**Residual strain of a thick film above an interacting array of edge dislocations**

**Premises and conventions**

A film of thickness h lies on a semi-infinite substrate. The interface is the plane z = 0, and the film surface is z = h. Film and substrate are isotropic and linear elastic, with the same shear modulus G and Poisson ratio ν.

The misfit f > 0 is the magnitude of the in-plane elastic strain that the film has when it is fully coherent with the substrate. The residual strain ε is the magnitude of the mean in-plane strain left after relaxation, equal along x and y. Strains are treated to first order.

The interface holds two orthogonal arrays of straight edge dislocations, one with lines along y and one with lines along x. Both have spacing p. Each Burgers vector has magnitude b, lies in the interface, is normal to its line and has the sign that reduces the misfit strain. Each array therefore relaxes the strain along its own Burgers vector by b/p:

ε = f − b/p. (1)

The core cut-off radius is r₀, and the ordering r₀ ≪ p ≪ h is assumed. Crossing points of the lines are given no extra core energy. The film minimises its energy at fixed h, f and b.

**Step 1. Energy of the mean strain**

The surface is free, so the mean stress normal to the film vanishes. Hooke's law for plane stress then gives σxx = 2G(εxx + ν εyy)/(1 − ν). With both in-plane strains of magnitude ε, the stress magnitude in each direction is

σ = 2G(1 + ν)ε/(1 − ν). (2)

Two directions each contribute σε/2 per volume, so the energy per interface area is

E₁ = 2G(1 + ν)hε²/(1 − ν). (3)

The mean strain of the semi-infinite substrate is zero and adds nothing.

**Step 2. Separation of the fluctuating fields**

Consider the array with lines along y. A uniformly strained film on an unstrained substrate drifts out of registry by b/p per unit length along x. Between the lines the two crystals stay bonded, so a further elastic field must cancel this drift; at each line, slip by b resets the registry. This further field has a displacement jump across z = 0 which is periodic in x and reads

Δ(x) = b(1/2 − x/p), 0 < x < p. (4)

The jump has zero mean. Its Fourier components have wavenumbers 2πn/p with n ≥ 1, and so do the resulting stresses and strains. Their average over x is therefore zero at every height z.

The elastic energy is quadratic in the fields, and its cross terms vanish for two reasons:

• A product of the mean field and a fluctuating field integrates to zero over one period.

• The fluctuating field of one array depends on x and z, that of the other on y and z. The area integral of their product factorises into two averages, each of which is zero.

The total energy is thus E₁ plus the separate fluctuation energies of the two arrays.

In an infinite medium, a component of wavenumber k that is generated at the interface varies with height as (A + B|z|) exp(−k|z|). At the height z = h of the film surface the slowest component carries the factor exp(−2πh/p), which for p ≪ h vanishes faster than any power of p/h. The fluctuating field is therefore taken as that of an infinite medium.

**Step 3. Line energy of the interacting array**

On its glide plane z = 0, a single edge dislocation at x = 0 in an infinite isotropic medium has the shear stress Gb/[2π(1 − ν)x] and no normal stress σzz. The jump (4) corresponds to the discrete dislocations plus a uniform compensating Burgers density −b/p. The uniform density gives no shear stress on z = 0, because its contributions from the left and right cancel in the symmetric principal value. The discrete lines are summed with the identity

Σₙ 1/(x − np) = (π/p) cot(πx/p), (5)

where n runs symmetrically over all integers. The shear stress on the interface is

τ(x) = Gb cot(πx/p)/[2(1 − ν)p]. (6)

The elastic energy outside the core tubes equals half the work of the tractions on the cut and on the tube walls. Per unit length of line, the cut contributes

W_cut = (1/2) ∫ τ(x)Δ(x) dx, from r₀ to p − r₀.

With t = x/p and δ = r₀/p this becomes

W_cut = [Gb²/(4(1 − ν))] J, J = ∫ (1/2 − t) cot(πt) dt, from δ to 1 − δ. (7)

Integration by parts uses the antiderivative ln(sin πt)/π of cot(πt):

J = −(1 − 2δ) ln(sin πδ)/π + (1/π) ∫ ln(sin πt) dt.

As δ → 0, the remaining integral tends to −ln 2 and the first term to −ln(πδ)/π. Hence

J → −ln(2πδ)/π = ln[p/(2πr₀)]/π. (8)

For r₀ ≪ p the field at a tube wall is that of a single dislocation. The wall work and the core energy are then independent of p, and their sum is written as κGb²/[4π(1 − ν)]. The energy per unit length of line is

W = Gb² ln(cp/b)/[4π(1 − ν)], c = b exp(κ)/(2πr₀). (9)

The outer cut-off in the logarithm is set by the spacing p, since neighbouring lines screen each other's fluctuating fields.

**Step 4. Total energy as a function of residual strain**

Each array has line length 1/p per area, and there are two arrays. From (3) and (9),

E = 2G(1 + ν)hε²/(1 − ν) + (2/p) Gb² ln(cp/b)/[4π(1 − ν)]. (10)

Let u = b/p = f − ε be the relaxed strain. Since p/b = 1/u,

E = 2G(1 + ν)hε²/(1 − ν) + Gb u ln(c/u)/[2π(1 − ν)]. (11)

**Step 5. Stationarity and minimum**

The derivative of u ln(c/u) with respect to u is ln(c/u) − 1, and du/dε = −1. Therefore

dE/dε = 4G(1 + ν)hε/(1 − ν) − Gb[ln(c/u) − 1]/[2π(1 − ν)]. (12)

Setting this to zero and defining the dimensionless number

q = b/[8π(1 + ν)h] (13)

gives the equilibrium condition

ε = q{ln[c/(f − ε)] − 1}. (14)

The term −1 comes from the dependence of the line energy on spacing: adding a line brings the others closer and lowers the energy of each.

A second differentiation gives

d²E/dε² = [4G(1 + ν)h/(1 − ν)](1 − q/u). (15)

For p < h one has u > b/h, and b/h exceeds q because 8π(1 + ν) > 1 for ν ≥ 0. The energy is therefore strictly convex over the whole range p < h, and a stationary point in that range is its lowest point there.

Such a point exists for thick films when ln(c/f) > 1. At ε = 0 the slope (12) is then negative. At ε = f/2 it has the sign of f/2 − q[ln(2c/f) − 1], which is positive for sufficiently large h because q → 0. The solution lies between these two strains. Its spacing lies between b/f and 2b/f, which agrees with the premise p ≪ h.

**Step 6. Thick-film limit**

Let h → ∞ at fixed b, f, c and ν. In the interval just found, the bracket in (14) stays bounded, so ε is of order q, that is, of order 1/h. Writing the logarithm as

ln[c/(f − ε)] = ln(c/f) − ln(1 − ε/f) = ln(c/f) + ε/f + …

shows that the correction inside the bracket is itself of order 1/h. The leading result is

**ε₁ = b[ln(c/f) − 1]/[8π(1 + ν)h].** (16)

Inserting ε₁ into the correction gives the next order:

ε = ε₁[1 + q/f + …], (17)

where the omitted terms are of order (q/f)². The leading tail is a pure 1/h law, and the first correction to the strain is of order 1/h².

The absence of ln h in (16) follows from the screening. If the logarithm in (9) were replaced by ln(Ch/b), with a constant C and no dependence on p, the same minimisation would give ε = q ln(Ch/b), a tail proportional to (ln h)/h. In the interacting array the outer length is p, which tends to the finite value b/f.

**Numerical illustration: Ge on Si(001)**

A Ge film of thickness h = 200 nm on Si(001) is represented by the isotropic model above. The compiled elastic constants of Ge listed by Råsander (2015) are C₁₁ = 129 GPa, C₁₂ = 48 GPa and C₄₄ = 67 GPa. Their Voigt averages define the model's bulk and shear moduli:

B = (C₁₁ + 2C₁₂)/3 = 75 GPa,

G = (C₁₁ − C₁₂ + 3C₄₄)/5 = 56.4 GPa.

The Poisson ratio is ν = (3B − 2G)/[2(3B + G)] = 0.199. By the premise of equal constants, these values also serve for the substrate.

The remaining parameters are assumed: misfit f = 0.04, Burgers vector b = 0.4 nm, core radius r₀ = 0.1 nm and core term κ = 0. They give

c = b/(2πr₀) = 0.637,

ln(c/f) − 1 = 1.77,

q = 6.63 × 10⁻⁵.

Equation (16) then yields

ε₁ = q[ln(c/f) − 1] = 1.17 × 10⁻⁴.

The corresponding spacing is p = b/(f − ε₁) = 10.0 nm, less than a tenth of the film thickness and more than fifty times r₀. The film has relaxed 99.7 % of its misfit, and by (2) the residual stress is 19.8 MPa.

Numerical solution of dE/dε = 0 from the full energy (11) gives ε = 1.175 × 10⁻⁴. This exceeds ε₁ by 0.166 %, while the correction q/f in (17) predicts 0.166 %. Doubling the assumed c would raise ε₁ by q ln 2 = 4.60 × 10⁻⁵. These strains and the stress are results of the model with its assumed parameters.

The residual strain is plotted against film thickness at fixed f = 0.04, b = 0.4 nm, c = 0.637 and ν = 0.199, from (16) and from the unscreened form ε = q ln(Ch/b) with C = c. On the logarithmic axes the interacting array gives a straight line of slope −1, the pure 1/h tail. The unscreened strain is larger and falls more slowly, so the gap between the curves widens with h.

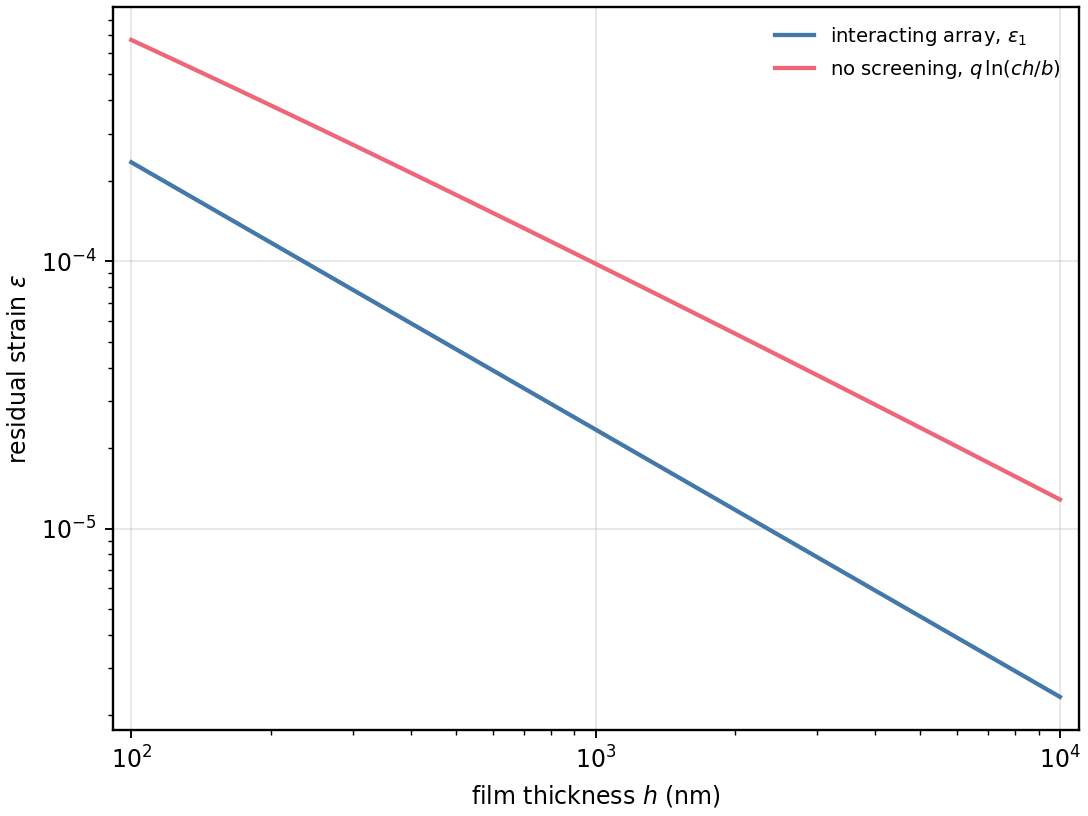

